# Notes: the deepest erosion bowl that zips shut from its rim

## Premises

Two wafers touch outside radius $R$. Inside it, erosion has left the stress-free gap

$$h(r)=e\sqrt{1-r^2/R^2},\qquad r<R .$$

I treat both wafers as isotropic, linear elastic half-spaces with no shear traction on the interface. The combined modulus is

$$\frac1{E^*}=\frac{1-\nu_1^2}{E_1}+\frac{1-\nu_2^2}{E_2}.$$

Joining a unit area releases the energy $W$, uniform over the bowl. Surfaces attract only in contact, closure is quasi-static and loses no energy, and no gas is trapped. Tension counts as positive.

## Dimensional analysis

With an applied pressure $P$, the variables $e,R,W,E^*,P$ form three groups: $e/R$, $W/(E^*R)$ and $P/E^*$. Linear elasticity adds a symmetry: multiplying $e$ and $P$ by $t$, and $W$ by $t^2$, multiplies all energies by $t^2$. Two groups survive. I choose

$$\lambda=\frac{\pi E^*e^2}{8WR},\qquad \chi=P\sqrt{\frac{2R}{\pi E^*W}} .$$

## Closing the bowl without load

For Hankel transforms of order zero, a traction $T$ closes the gap by $\delta$ with $\hat T(k)=\tfrac12E^*k\,\hat\delta(k)$. For $\delta=h$ this gives, at $r<R$,

$$T=\frac{E^*e}{2R}\int_0^\infty\left(\frac{\sin q}{q}-\cos q\right)J_0\!\left(\frac{qr}{R}\right)dq=\frac{\pi E^*e}{4R}\equiv p_0 .$$

An ellipsoidal closure $(e/R)\sqrt{a^2-r^2}$ has the same $p_0$ inside any radius $a$. So when the contact edge has reached $c<R$, I subtract the ellipsoid with $a=c$ from the one with $a=R$. The tractions cancel in $r<c$, as an open gap requires, and the remaining gap is $(e/R)\sqrt{c^2-r^2}$.

The ellipsoid volume is $V_a=2\pi ea^3/(3R)$. By Betti reciprocity the elastic energy is

$$U(c)=\tfrac12p_0(V_R-V_c)=\frac{\pi^2E^*e^2}{12R^2}(R^3-c^3).$$

The elastic cost per newly joined area is therefore

$$G(c)=-\frac1{2\pi c}\frac{dU}{dc}=\frac{\pi E^*e^2c}{8R^2}.$$

It is largest at the rim. Closure starts there with a positive driving force, and keeps one all the way in, if $G(R)<W$:

$$\boxed{e<e_c=\sqrt{\frac{8WR}{\pi E^*}}}$$

Comparing the end states, $U(0)<\pi R^2W$, gives the weaker condition $e<\sqrt{12WR/(\pi E^*)}$.

## Shallow and deep bowls

With $s=c/R$, the energy change in units of $\pi R^2W$ is

$$f(s)=-(1-s^2)+\tfrac23\lambda(1-s^3),\qquad f'(s)=2s(1-\lambda s).$$

- **Shallow, $\lambda\ll1$:** full closure gives $f(0)=-1+\tfrac23\lambda$. The second term is the elastic correction to the adhesion gain.
- **Rim crossover, $\lambda=1$:** above it, a barrier stands at $c=R/\lambda$, with height $b=\tfrac23\lambda-1+1/(3\lambda^2)$. Just above the crossover, $b\simeq(\lambda-1)^2$.
- **Energy crossover, $\lambda=\tfrac32$:** between the two crossovers the closed state has the lower energy, but the rim does not start to close.
- **Deep, $\lambda\gg1$:** $b\simeq\tfrac23\lambda-1$, and the open state has the lower energy.

A bowl below both crossovers ($\lambda=1/2$) is compared with one between them ($\lambda=5/4$) and one above both ($\lambda=2$), through the energy change $f(s)$ as the contact edge moves inward from the rim at $s=1$. For $\lambda=1/2$ the energy falls all the way to the centre. The other two curves first rise to a barrier, and of these only the one for $\lambda=5/4$ ends below the open state.

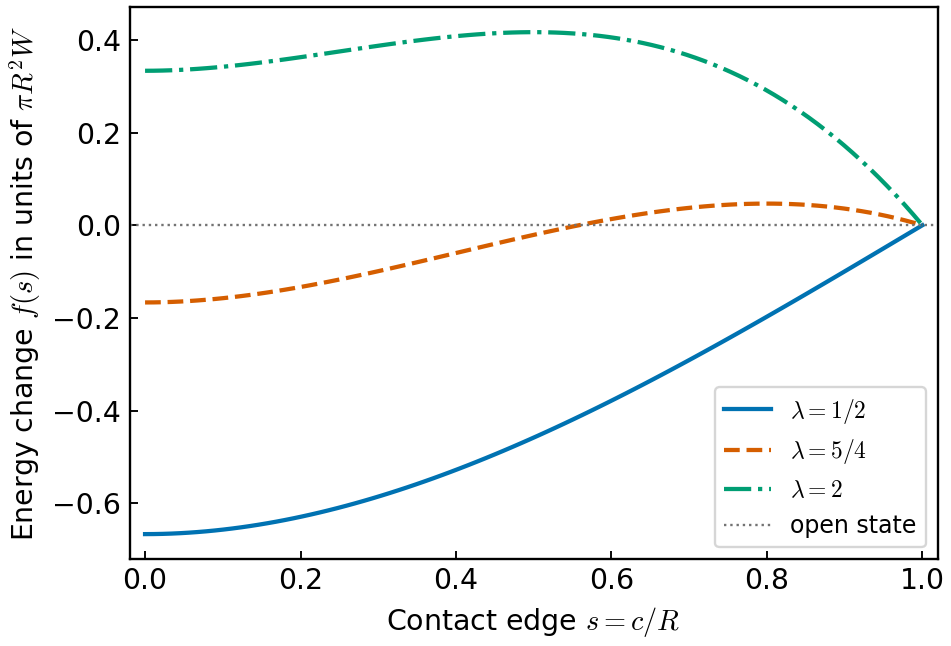

## Adding pressure

While the contact edge stays at $R$ and the gap is open, pressure $P$ reduces the gap amplitude by $e_P=4PR/(\pi E^*)$. The remaining gap is free of traction, so further closure follows the same energy law with $e-e_P$ in place of $e$. The limit becomes

$$e_{\max}=\sqrt{\frac{8WR}{\pi E^*}}+\frac{4PR}{\pi E^*}=e_c(1+\chi).$$

For $\chi\ll1$ the leading term is $e_c$ and the relative correction is $\chi$. For $\chi\gg1$ the leading term is $e_P$ and the relative correction is $1/\chi$. The crossover $\chi=1$ reads as follows for each parameter, with the others fixed:

| Parameter | Small side | Large side | Crossover |
|---|---|---|---|
| $R$ | $e_{\max}\propto R^{1/2}$ | $\propto R$ | $\pi E^*W/(2P^2)$ |
| $W$ | independent of $W$ | $\propto W^{1/2}$ | $2P^2R/(\pi E^*)$ |
| $E^*$ | $\propto 1/E^*$ | $\propto (E^*)^{-1/2}$ | $2P^2R/(\pi W)$ |
| $P$ | independent of $P$ | $\propto P$ | $\sqrt{\pi E^*W/(2R)}$ |

## Unequal wafers

Let $M_i=E_i/(1-\nu_i^2)$ and $m=M_1/M_2$. Then $e_c=\sqrt{8WR/(\pi M_1)}\,\sqrt{1+m}$. The last factor is $1+m/2$ to first order for small $m$, and $\sqrt m\,[1+1/(2m)]$ for large $m$. The two compliances are equal at $m=1$.

## Numbers for silicon

I represent each Si wafer by an isotropic solid with Hill-averaged moduli, using the compiled elastic constants of Oses 2018. This gives $E^*=$ 85.5 GPa. The pad array counts as one bowl with $R=$ 50 µm and $W=$ 0.1 J/m².

| Quantity in this model | Value |
|---|---|
| Rim limit $e_c$ | 12.2 nm |
| End-state energy limit | 14.9 nm |
| Tension $p_0$ after closure at $e=e_c$ | 16.4 MPa |
| Rim limit with one wafer rigid | 8.63 nm |

A bowl 14 nm deep has $\lambda=$ 1.32, between the two crossovers. Its barrier stands at $c=$ 38.0 µm and costs 5.51 × 10⁻¹¹ J.

A pressure of 1 MPa gives $\chi=$ 0.0610 and raises the rim limit to 12.9 nm. The 14 nm bowl zips shut once $P>\pi E^*(e-e_c)/(4R)$, which is 2.42 MPa here.